# Time-dependent Hartree equations: a two-electron ion in a suddenly applied field

## Problem

Two nonrelativistic electrons of mass $m$ and charge $-e$ move around a fixed point nucleus of charge $Ze$, with $Z$ = 3 (Li⁺). A uniform electric field $F$ = 1 V/nm along $z$ is switched on at $t=0$ and then held constant. For $t>0$ the Hamiltonian is

$$H=h_1+h_2+V,\qquad h_k=-\frac{\hbar^2\nabla_k^2}{2m}-\frac{ZE_ha_0}{r_k}+eFz_k,\qquad V=\frac{E_ha_0}{r_{12}},$$

with the Hartree energy $E_h$ = 27.211 eV and the Bohr radius $a_0$ = 0.05292 nm. The spin state is the singlet, and the spatial wave function is approximated by the product

$$\Psi=a(t)\,\phi_1(\mathbf r_1,t)\,\phi_2(\mathbf r_2,t).$$

For the numbers, assume a model in which each orbital is a combination of the two orthonormal functions

$$\chi_s=\left(\frac{\zeta^3}{\pi a_0^3}\right)^{1/2}e^{-\zeta r/a_0},\qquad \chi_p=\frac{\zeta z}{a_0}\,\chi_s .$$

At $t=0$, $a=1$ and both electrons occupy $\chi_s$, with $\zeta$ chosen to minimise the field-free energy.

1. Derive the equations for $a$ and $\phi_k$, and show that the energy is conserved for $t>0$.
2. Find the induced dipole moment to first order in $F$.
3. Evaluate its period, the polarizability and the peak dipole, and check the energy balance.
4. Replace the electrons by two bilinearly coupled oscillators, and compare the Hartree centroids and position covariance with those of the full Schrödinger equation.

## Solution

### 1. Equations of motion

The Dirac–Frenkel variational principle requires

$$\langle\delta\Psi|\,i\hbar\,\partial_t-H\,|\Psi\rangle=0$$

for every variation within the product form. Complex factors can be moved between $a$, $\phi_1$ and $\phi_2$ without changing $\Psi$. We fix this freedom by the conventions $\langle\phi_k|\phi_k\rangle=1$ and $\langle\phi_k|\dot\phi_k\rangle=0$.

Define the energy $E=\langle\phi_1\phi_2|H|\phi_1\phi_2\rangle$ and the mean-field operator

$$H_1=\langle\phi_2|H|\phi_2\rangle=h_1+\langle\phi_2|h_2|\phi_2\rangle+\langle\phi_2|V|\phi_2\rangle ,$$

where the brackets integrate over electron 2. Exchanging the labels defines $H_2$.

Varying $a$ gives $i\hbar\dot a=Ea$, because the conventions remove the terms containing $\dot\phi_k$. Varying $\phi_1$ gives

$$i\hbar\,\dot a\,\phi_1+i\hbar\,a\,\dot\phi_1=a\,H_1\phi_1 ,$$

and likewise for $\phi_2$. Eliminating $\dot a$ yields the **time-dependent Hartree equations**

$$i\hbar\,\dot\phi_k=(H_k-E)\,\phi_k,\qquad a(t)=\exp\left(-\frac{i}{\hbar}\int_0^tE\,dt'\right).\tag{1}$$

For $t>0$ the Hamiltonian is constant, so

$$\dot E=2\sum_k\operatorname{Re}\langle\dot\phi_k|H_k|\phi_k\rangle=2\sum_k\operatorname{Re}\left[\frac{i}{\hbar}\langle\phi_k|(H_k-E)H_k|\phi_k\rangle\right]=0 .$$

The last step holds because $(H_k-E)H_k$ is Hermitian and has a real expectation value. Hence $E$ is conserved and $a=e^{-iEt/\hbar}$. If the orbitals and their variations are confined to a fixed linear subspace, the same steps hold with $H_k$ replaced by its matrix in that subspace.

The two orbitals start equal and obey symmetric equations, so $\phi_1=\phi_2=\phi$ throughout, and $\Psi$ keeps the exchange symmetry that the singlet requires. The term $\langle\phi|h|\phi\rangle$ contributed by the other electron cancels in $H_k-E$, leaving

$$i\hbar\,\dot\phi=\big(f-\langle\phi|f|\phi\rangle\big)\phi,\qquad f=h+E_ha_0\int\frac{|\phi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r'.\tag{2}$$

### 2. Response to a weak field

**Matrix elements.** Both basis functions have kinetic energy $\zeta^2E_h/2$, and their mean values of $1/r$ are $\zeta/a_0$ and $\zeta/2a_0$. The field-free one-electron energies and the transition length are therefore

$$\varepsilon_s=\left(\frac{\zeta^2}{2}-Z\zeta\right)E_h,\qquad \varepsilon_p=\left(\frac{\zeta^2}{2}-\frac{Z\zeta}{2}\right)E_h,\qquad d=\langle\chi_s|z|\chi_p\rangle=\frac{a_0}{\zeta}.$$

With $x=\zeta r/a_0$, the charge cloud $\chi_s^2$ gives the other electron the potential energy $\zeta E_h\,[1-(1+x)e^{-2x}]/x$. Averaging this over the radial distributions $4x^2e^{-2x}$ of $\chi_s$ and $\tfrac43x^4e^{-2x}$ of $\chi_p$ gives the Coulomb integrals

$$J_{ss}=\frac58\,\zeta E_h,\qquad J_{sp}=\frac7{16}\,\zeta E_h .$$

The exchange integral $X$ is the Coulomb interaction of the overlap density $\chi_s\chi_p$ with itself. This density is proportional to $\cos\theta$, which selects the dipole term of the multipole expansion of $1/r_{12}$:

$$X=\frac{32}{9}\,\zeta E_h\int_0^\infty dx\,x^4e^{-2x}\int_x^\infty dy\,y\,e^{-2y}=\frac7{96}\,\zeta E_h .$$

Repulsion integrals with an odd number of factors $\chi_p$ vanish by parity.

The initial energy is $E_0=2\varepsilon_s+J_{ss}=(\zeta^2-2Z\zeta+\tfrac58\zeta)E_h$. Its minimum lies at $\zeta=Z-\tfrac5{16}$, where $E_0=-\zeta^2E_h$. Since $\langle\chi_s|z|\chi_s\rangle=0$, switching on the field leaves $E=E_0$.

**Linearisation.** Write $\phi=c_s\chi_s+c_p\chi_p$ with $c_p=u+iv$, and take $|c_p|\ll1$. To first order in $F$,

$$f_{ss}=\langle\phi|f|\phi\rangle=\varepsilon_s+J_{ss},\qquad f_{pp}=\varepsilon_p+J_{sp},\qquad f_{sp}=eFd+2Xu .$$

The term $2Xu$ comes from the density change $2u\chi_s\chi_p$ of the other electron. By Eq. (2), $\dot c_s$ is of second order, so we set $c_s=1$. The $\chi_p$ component is

$$i\hbar\,\dot c_p=\Delta\,c_p+2Xu+eFd,\qquad \Delta=f_{pp}-f_{ss}=\left(\frac Z2-\frac3{16}\right)\zeta E_h .$$

Its imaginary and real parts are

$$\hbar\dot u=\Delta\,v,\qquad \hbar\dot v=-(\Delta+2X)\,u-eFd .$$

With $u(0)=v(0)=0$ the solution is

$$u=-\frac{eFd}{\Delta+2X}\,(1-\cos\omega t),\qquad v=-\frac{eFd}{\hbar\omega}\,\sin\omega t,\qquad \hbar\omega=\sqrt{\Delta(\Delta+2X)} .\tag{3}$$

The dipole moment $\mu=-e\langle z_1+z_2\rangle=-4edu$ is then

$$\mu(t)=\alpha F\,(1-\cos\omega t),\qquad \alpha=\frac{4e^2d^2}{\Delta+2X}.\tag{4}$$

The stationary solution of the equations for $u$ and $v$ has $\mu=\alpha F$, so $\alpha$ is the static polarizability of the model.

### 3. Numbers and energy balance

With $\zeta$ = 2.6875, the ingredients are:

| Quantity | Value |
|---|---|
| $E_0$ | −196.5 eV |
| $\Delta$ | 95.98 eV |
| $2X$ | 10.66 eV |
| $d$ | 0.0197 nm |
| $eFd$ | 0.0197 eV |

Equations (3) and (4) give:

- **Mode energy:** $\hbar\omega$ = √(95.98 eV × 106.6 eV) = 101.2 eV.
- **Period:** $2\pi/\omega=2\pi\,\times$ (0.6582 eV fs)/(101.2 eV) = 0.0409 fs.
- **Polarizability:** $\alpha=4\,\times$ (3.155 × 10⁻³⁰ C m)²/(1.709 × 10⁻¹⁷ J) = 2.33 × 10⁻⁴² C m²/V, or 0.141 in units of $4\pi\varepsilon_0a_0^3$.
- **Peak dipole**, first reached after half a period: $2\alpha F=2\,\times$ (2.33 × 10⁻⁴² C m²/V) × (1.00 × 10⁹ V/m) = 4.66 × 10⁻³³ C m.

The largest values of $|u|$ and $|v|$ are 3.69 × 10⁻⁴ and 1.95 × 10⁻⁴, so the premise $|c_p|\ll1$ is met.

These results belong to the assumed two-function model. The energy $E_0+\hbar\omega$ = −95.4 eV lies above the ionisation threshold $-Z^2E_h/2$ = −122 eV, so $\omega$ is a mode frequency of the model and does not describe a transition to a level below that threshold.

For the energy balance, use $|c_s|^2=1-|c_p|^2$ and expand $E$ to second order in $F$:

$$E-E_0=\underbrace{2(\Delta+2X)u^2+2\Delta v^2}_{\text{internal energy gained}}+\underbrace{4eFd\,u}_{-\mu F}.$$

Inserting Eq. (3) turns the first group into $\alpha F^2(1-\cos\omega t)=\mu F$. The two groups cancel, as conservation of $E$ requires. At the peak of the dipole the ion has gained $2\alpha F^2$ = 0.0291 meV of internal energy, and its potential energy in the field has fallen by the same amount.

### 4. Bilinearly coupled oscillators

Now let $x_1$ and $x_2$ be oscillator coordinates, with

$$h_k=-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x_k^2}+\frac12m\Omega^2x_k^2+eFx_k,\qquad V=\lambda x_1x_2,\qquad |\lambda|<m\Omega^2 .$$

Apart from terms independent of $x_1$, the operator $H_1-E$ is $h_1+\lambda\langle x_2\rangle x_1$. Ehrenfest's theorem applied to Eq. (1) gives

$$m\frac{d^2\langle x_1\rangle}{dt^2}=-m\Omega^2\langle x_1\rangle-\lambda\langle x_2\rangle-eF,$$

and the same with the labels exchanged. In the full Schrödinger equation the force operator is $-m\Omega^2x_1-\lambda x_2-eF$. It is linear, so its mean obeys this same closed pair of equations. For equal initial mean positions and momenta, the Hartree centroids therefore equal those of the full solution at all times.

The covariance $C=\langle x_1x_2\rangle-\langle x_1\rangle\langle x_2\rangle$ is zero in any product state, because the first average factorises. The full problem separates in the coordinates $x_\pm=(x_1\pm x_2)/\sqrt2$, with frequencies $\Omega_\pm=(\Omega^2\pm\lambda/m)^{1/2}$ and ground-state variances $\hbar/(2m\Omega_\pm)$. Since $x_1x_2=(x_+^2-x_-^2)/2$, its ground state has

$$C=\frac{\hbar}{4m}\left(\frac1{\Omega_+}-\frac1{\Omega_-}\right).$$

For $\lambda\ne0$ this is nonzero, whereas the Hartree product gives $C=0$.

The covariance $C$, in units of the uncoupled ground-state variance $\hbar/(2m\Omega)$, is plotted against $\lambda/(m\Omega^2)$ for the exact ground state and for the Hartree product. The exact value has the sign opposite to $\lambda$ and departs from the Hartree zero already at first order in the coupling. Its magnitude grows ever faster as $|\lambda|$ approaches $m\Omega^2$, where one of the frequencies $\Omega_\pm$ goes to zero.

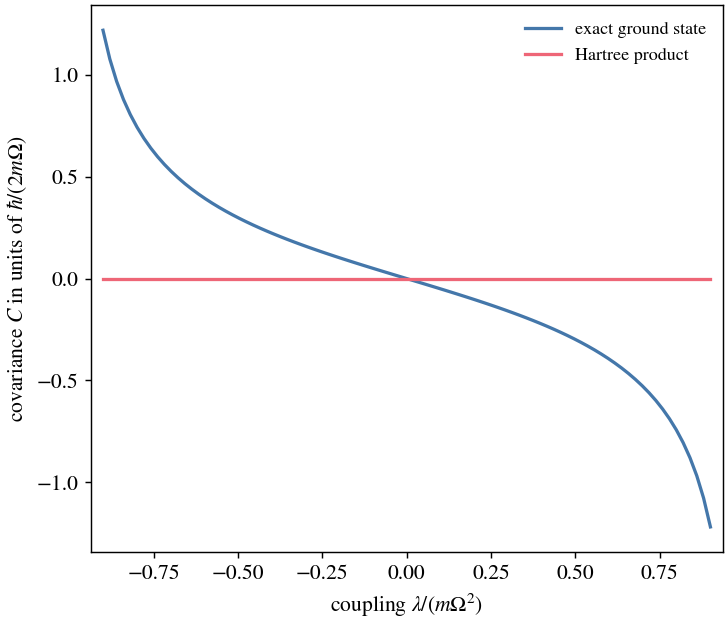

